\section*{Optimum temperature of the InN growth window}

Raising the substrate temperature in InN growth has two opposing effects: it can deliver more active nitrogen to the surface, and it decomposes the film faster. When both rates follow Arrhenius laws and decomposition has the larger activation energy, their difference can pass through a maximum. The derivation below locates this maximum, gives its height and shows why it is the optimum of the growth window. It then treats ammonia that is cracked upstream, so that the supply depends weakly on the substrate temperature.

\subsection*{1. Premises and conventions}

The substrate temperature is $T$, Boltzmann's constant is $k$, and
\begin{equation}
\beta=\frac{1}{kT}.
\end{equation}
A larger $\beta$ means a colder substrate. Activation energies are per event, in eV, so $\beta$ is in eV$^{-1}$.

All surface rates are stated as equivalent film thickness per unit time. If one InN formula unit occupies the volume $\Omega$ in the film, a flux of $\varphi$ atoms per area and time corresponds to the thickness rate $\Omega\varphi$. The volume $\Omega$ is taken as constant, so indium and nitrogen rates can be added and subtracted directly.

The model rests on five premises.

\begin{enumerate}
\item Gas composition, pressure, flow and cracker temperature are held fixed while $T$ is varied. Active nitrogen, meaning nitrogen able to bond to indium on the surface, is supplied at the rate
\begin{equation}
S(T)=A\,e^{-E_a\beta}.
\label{eq:S}
\end{equation}
\item The film decomposes at the rate
\begin{equation}
D(T)=B\,e^{-E_d\beta}.
\label{eq:D}
\end{equation}
The nitrogen set free leaves as N$_2$ and does not return to the active supply. The indium set free stays on the surface.
\item The prefactors $A$ and $B$ are positive and independent of $T$, and the energies satisfy $0<E_a<E_d$.
\item Indium arrives at a rate $F>0$ that is independent of $T$, and it does not desorb.
\item The bonding reaction is fast enough to consume all of the scarcer reactant. Active nitrogen that finds no indium leaves the surface.
\end{enumerate}

Precracking enters through the ratio $E_a/E_d$, which is small when most of the thermal activation of ammonia has been completed upstream. The remaining $E_a$ describes whatever dependence on substrate temperature is left in the supply.

\subsection*{2. From surface balances to the growth window}

Let $J$ be the rate at which In--N pairs form. The film gains $J$ and loses $D$, so the net growth rate is
\begin{equation}
G=J-D.
\end{equation}
Let $n$ be the amount of free indium on the surface, also expressed as equivalent thickness. It is fed by the gas and by decomposition, and it is drained by bonding:
\begin{equation}
\frac{dn}{dt}=F+D-J.
\label{eq:In}
\end{equation}
Each pair formed uses one active nitrogen atom, hence
\begin{equation}
J\le S.
\label{eq:cap}
\end{equation}

Growth without accumulation of metal requires $dn/dt=0$, which gives $J=F+D$. Inserting this in \eqref{eq:cap} gives the condition
\begin{equation}
F\le R(T),\qquad R(T)=S(T)-D(T).
\label{eq:window}
\end{equation}
The growth window for a given indium supply $F$ is the set of temperatures that satisfy \eqref{eq:window}. Inside it, $G=J-D=F$: the indium supply sets the growth rate.

Outside the window $F>R$. Equations \eqref{eq:In} and \eqref{eq:cap} then give
\begin{equation}
\frac{dn}{dt}\ge F+D-S=F-R>0,
\end{equation}
so free indium accumulates. With indium in excess, premise 5 makes $J=S$, and the growth rate becomes
\begin{equation}
G=S-D=R(T).
\end{equation}
The function $R(T)$ therefore has two roles. It is the nitrogen-limited growth rate, and it is also the largest indium supply that the surface can take up without accumulating metal.

\subsection*{3. Position of the maximum}

With \eqref{eq:S} and \eqref{eq:D},
\begin{equation}
R=A\,e^{-E_a\beta}-B\,e^{-E_d\beta}.
\label{eq:R}
\end{equation}
Since $\beta$ decreases strictly as $T$ increases, a maximum of $R$ in $\beta$ is also a maximum in $T$. Differentiating with respect to $\beta$ keeps the algebra short:
\begin{equation}
\frac{dR}{d\beta}=-E_aA\,e^{-E_a\beta}+E_dB\,e^{-E_d\beta}.
\label{eq:dR}
\end{equation}
Write $\Delta=E_d-E_a>0$ and take out the first exponential:
\begin{equation}
\frac{dR}{d\beta}=E_aA\,e^{-E_a\beta}
\left[\frac{BE_d}{AE_a}\,e^{-\Delta\beta}-1\right].
\label{eq:factor}
\end{equation}
The factor before the bracket is positive, so the bracket determines the sign. It decreases strictly with $\beta$ and vanishes where
\begin{equation}
e^{\Delta\beta}=\frac{BE_d}{AE_a}.
\end{equation}
Taking the logarithm gives
\begin{equation}
\beta^*=\frac{1}{\Delta}\ln\frac{BE_d}{AE_a},
\end{equation}
or, in terms of temperature,
\begin{equation}
\boxed{\,kT^*=\frac{E_d-E_a}{\ln\!\left(\dfrac{BE_d}{AE_a}\right)}\,}
\label{eq:Topt}
\end{equation}

A positive, finite $T^*$ requires the logarithm to be positive:
\begin{equation}
BE_d>AE_a.
\label{eq:exist}
\end{equation}
Under this condition $dR/d\beta$ is positive for $\beta<\beta^*$ and negative for $\beta>\beta^*$. The stationary point is therefore the single, global maximum. Expressed in temperature, $R$ rises up to $T^*$ and falls above it.

If \eqref{eq:exist} is violated, the bracket in \eqref{eq:factor} is negative for every $\beta>0$. The rate $R$ then rises with temperature throughout, and the model has no optimum at finite temperature.

\subsection*{4. Height of the maximum}

Setting \eqref{eq:dR} to zero gives $E_dD=E_aS$ at $T^*$. Denoting values at the optimum by an asterisk,
\begin{equation}
\frac{D^*}{S^*}=\frac{E_a}{E_d}.
\label{eq:ratio}
\end{equation}
The fraction of the active supply that decomposition cancels at the optimum depends on the two activation energies, with no separate dependence on the prefactors. Subtracting this loss from the supply gives
\begin{equation}
\boxed{\,R^*=S^*-D^*=\left(1-\frac{E_a}{E_d}\right)S^*\,}
\label{eq:peak}
\end{equation}
Here $S^*$ is the active supply at $T^*$, not the prefactor $A$. Since $E_a<E_d$, the peak rate is positive.

To express the peak through the original parameters, use $e^{-\beta^*}=[AE_a/(BE_d)]^{1/\Delta}$. The supply at the optimum is
\begin{equation}
S^*=A\left(\frac{AE_a}{BE_d}\right)^{E_a/\Delta},
\label{eq:Sstar}
\end{equation}
and, because $1+E_a/\Delta=E_d/\Delta$,
\begin{equation}
R^*=\frac{\Delta}{E_d}\,A^{E_d/\Delta}
\left(\frac{E_a}{BE_d}\right)^{E_a/\Delta}.
\label{eq:power}
\end{equation}

\subsection*{5. Why this temperature is the optimum of the window}

A window exists when $F\le R^*$. If $F_1<F_2\le R^*$, every temperature that satisfies $F_2\le R(T)$ also satisfies $F_1\le R(T)$. The windows are therefore nested, and all of them contain $T^*$. As $F$ approaches $R^*$ from below, the window closes on $T^*$, because $R$ has its single maximum there.

The temperature $T^*$ thus permits the highest growth rate without metal accumulation. At a fixed $F<R^*$ the growth rate is $F$ throughout the window, and $T^*$ gives the largest nitrogen margin $R-F$.

The edges of the window follow from $R(T)=F$. On the cold side $R$ falls continuously from $R^*$ to zero as $T\to0$, so every $F$ between zero and $R^*$ has one cold edge. On the hot side $R$ falls towards $A-B$ as $T\to\infty$. If $B>A$, this limit is negative and every such $F$ has one hot edge as well.

For $B>A$ there is also a temperature $T_0$ at which supply and decomposition cancel. Setting \eqref{eq:R} to zero gives
\begin{equation}
kT_0=\frac{\Delta}{\ln(B/A)}.
\label{eq:T0}
\end{equation}
Comparison with \eqref{eq:Topt} yields
\begin{equation}
\frac{1}{kT^*}-\frac{1}{kT_0}=\frac{\ln(E_d/E_a)}{\Delta}>0,
\end{equation}
so the optimum lies below the temperature of zero net growth. Their separation in reciprocal temperature is fixed by the activation energies.

\subsection*{6. Shape around the maximum}

Let $u=\beta-\beta^*$. Then $S=S^*e^{-E_au}$, while \eqref{eq:ratio} gives $D=(E_a/E_d)S^*e^{-E_du}$. Dividing $S-D$ by \eqref{eq:peak},
\begin{equation}
\frac{R}{R^*}=r(u)=\frac{E_d\,e^{-E_au}-E_a\,e^{-E_du}}{E_d-E_a}.
\label{eq:shape}
\end{equation}
The prefactors have dropped out: the activation energies alone set the shape of the normalised peak.

Differentiating \eqref{eq:shape} twice gives $r(0)=1$, $r'(0)=0$ and
\begin{equation}
r''(0)=\frac{E_dE_a^2-E_aE_d^2}{E_d-E_a}=-E_aE_d.
\end{equation}
To second order in $u$,
\begin{equation}
\frac{R}{R^*}=1-\frac{E_aE_d}{2}\,u^2.
\end{equation}
For a small fractional loss $\varepsilon$, the permitted excursion in $\beta$ is therefore, to leading order,
\begin{equation}
|u|=\sqrt{\frac{2\varepsilon}{E_aE_d}}.
\end{equation}
A smaller $E_a$ makes the peak flatter in reciprocal temperature.

The peak is also asymmetric. For $u>0$, compare a cold excursion $+u$ with a hot excursion $-u$:
\begin{equation}
r(u)-r(-u)=\frac{2\left[E_a\sinh(E_du)-E_d\sinh(E_au)\right]}{E_d-E_a}>0.
\end{equation}
The sign follows because $\sinh(x)/x$ increases for $x>0$. At equal distances in reciprocal temperature, the hot excursion costs more growth rate.

\subsection*{7. The precracked limit}

Hold $A$, $B$ and $E_d$ fixed, write $\rho=E_a/E_d$, and let $\rho\to0$. Condition \eqref{eq:exist} becomes $\rho<B/A$ and is met once $\rho$ is small enough. Equation \eqref{eq:Topt} then reads
\begin{equation}
E_d\beta^*=\frac{1}{1-\rho}\ln\frac{B}{A\rho}.
\end{equation}
The right side grows without bound, but logarithmically. The optimum temperature therefore falls slowly towards zero. At the same time,
\begin{equation}
\frac{R^*}{A}=(1-\rho)\exp\!\left[\frac{\rho}{1-\rho}
\ln\frac{A\rho}{B}\right]\longrightarrow1,
\end{equation}
because $\rho\ln\rho\to0$. In the limit the peak rate equals the full active supply.

At $E_a=0$ the rate is $R=A-Be^{-E_d\beta}$. It rises steadily on cooling, and no maximum remains at a positive temperature. A calculation of $T^*$ for precracked ammonia thus needs the small remaining $E_a$; setting it to zero removes the optimum.

\subsection*{8. A form based on reference rates}

Prefactors are extrapolations to infinite temperature. They can be replaced by the two rates $S_r$ and $D_r$ at a reference temperature $T_r$. With $\beta_r=1/(kT_r)$,
\begin{equation}
A=S_r\,e^{E_a\beta_r},\qquad B=D_r\,e^{E_d\beta_r}.
\end{equation}
Their ratio is $B/A=(D_r/S_r)e^{\Delta\beta_r}$. Inserting it in \eqref{eq:Topt} gives
\begin{equation}
\frac{1}{kT^*}=\frac{1}{kT_r}+\frac{1}{E_d-E_a}
\ln\frac{D_rE_d}{S_rE_a}.
\label{eq:ref}
\end{equation}
The sign of the logarithm tells on which side of $T_r$ the optimum lies. If $D_r/S_r>E_a/E_d$, decomposition already takes more than its optimum share at $T_r$, and the substrate should be cooled. If the inequality is reversed, it should be heated.

The same substitution in \eqref{eq:T0} gives
\begin{equation}
\frac{1}{kT_0}=\frac{1}{kT_r}+\frac{1}{E_d-E_a}\ln\frac{D_r}{S_r}.
\label{eq:T0ref}
\end{equation}

Equation \eqref{eq:ref} also shows how a change of $E_a$ acts when $S_r$, $D_r$ and $E_d$ are held fixed:
\begin{equation}
\frac{\partial\beta^*}{\partial E_a}
=\frac{1}{\Delta}\left[(\beta^*-\beta_r)-\frac{1}{E_a}\right].
\end{equation}
For $E_a(\beta^*-\beta_r)<1$ the derivative is negative, and a lower $E_a$ shifts the optimum to a lower temperature.

Finally, let the active supply be multiplied by a factor $f$ at every temperature, with $B$ and both energies unchanged. Then $\beta^*$ changes by
\begin{equation}
\delta\beta^*=-\frac{\ln f}{E_d-E_a},
\label{eq:f}
\end{equation}
while \eqref{eq:power} multiplies the peak rate by $f^{E_d/\Delta}$. For $f>1$ the optimum moves to a higher temperature, and the peak rate grows by more than $f$, provided the new $\beta^*$ is still positive.

\subsection*{9. Numerical illustration: InN with precracked ammonia}

Consider a model InN process at a reference substrate temperature of 850\,K. The assumed activation energies are $E_a=$ 0.10\,eV for the precracked supply and $E_d=$ 2.0\,eV for decomposition. The assumed rates at the reference temperature are $S_r=$ 0.30\,nm/s and $D_r=$ 0.06\,nm/s. The results below belong to this model.

\textbf{Optimum temperature.} The reference point is $\beta_r=$ 13.65\,eV$^{-1}$. Decomposition takes 20\,\% of the supply there, whereas its share at the optimum is $E_a/E_d$, or 5.0\,\%. The substrate should therefore be cooled. Equation \eqref{eq:ref} gives $\beta^*=$ 14.38\,eV$^{-1}$ and
\begin{equation}
T^*=\text{807\,K}.
\end{equation}

\textbf{Peak rate.} At this temperature the active supply is $S^*=$ 0.279\,nm/s and decomposition is $D^*=$ 0.0139\,nm/s. Equation \eqref{eq:peak} gives
\begin{equation}
R^*=\text{0.265\,nm/s}.
\end{equation}
The net rate reaches zero at $T_0=$ 906\,K, from \eqref{eq:T0ref}.

\textbf{Window.} Let the indium supply be $F=$ 0.22\,nm/s, which is below $R^*$. Solving $R(T)=F$ on each side of the peak gives edges at 693\,K and 861\,K. Between them the film grows at $F$ without accumulating indium. Outside them the supply of active nitrogen is insufficient.

The substrate temperature $T$ is varied in the plot of $S$, $D$ and their difference $R$, with $E_a=$ 0.10\,eV, $E_d=$ 2.0\,eV and the reference rates $S_r=$ 0.30\,nm/s and $D_r=$ 0.06\,nm/s at 850\,K held fixed. The growth window is the range where $R$ lies above the line $F=$ 0.22\,nm/s. On the cold side of $T^*$ the curve of $R$ follows the slowly varying supply, while on the hot side the steep rise of $D$ pulls it down to zero.

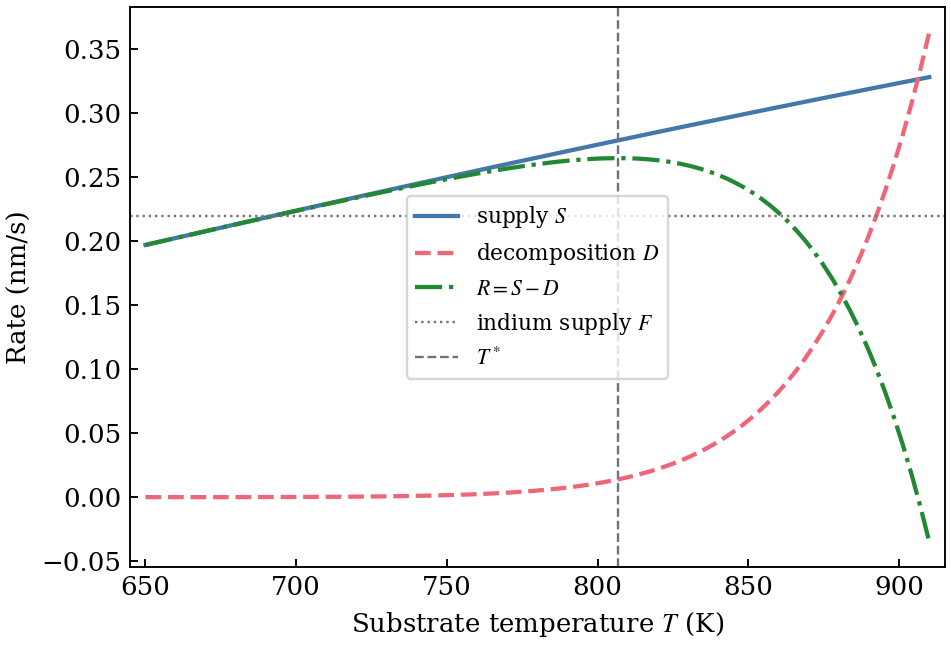

\textbf{Temperature error.} A substrate 10\,K too hot lowers the nitrogen-limited rate by 0.35\,\% from its peak. The same error on the cold side lowers it by 0.29\,\%. In this model the hot error costs more.

\textbf{More active nitrogen.} Doubling the active supply at every temperature moves the optimum to 828\,K, by \eqref{eq:f}, and multiplies the peak rate by 2.07.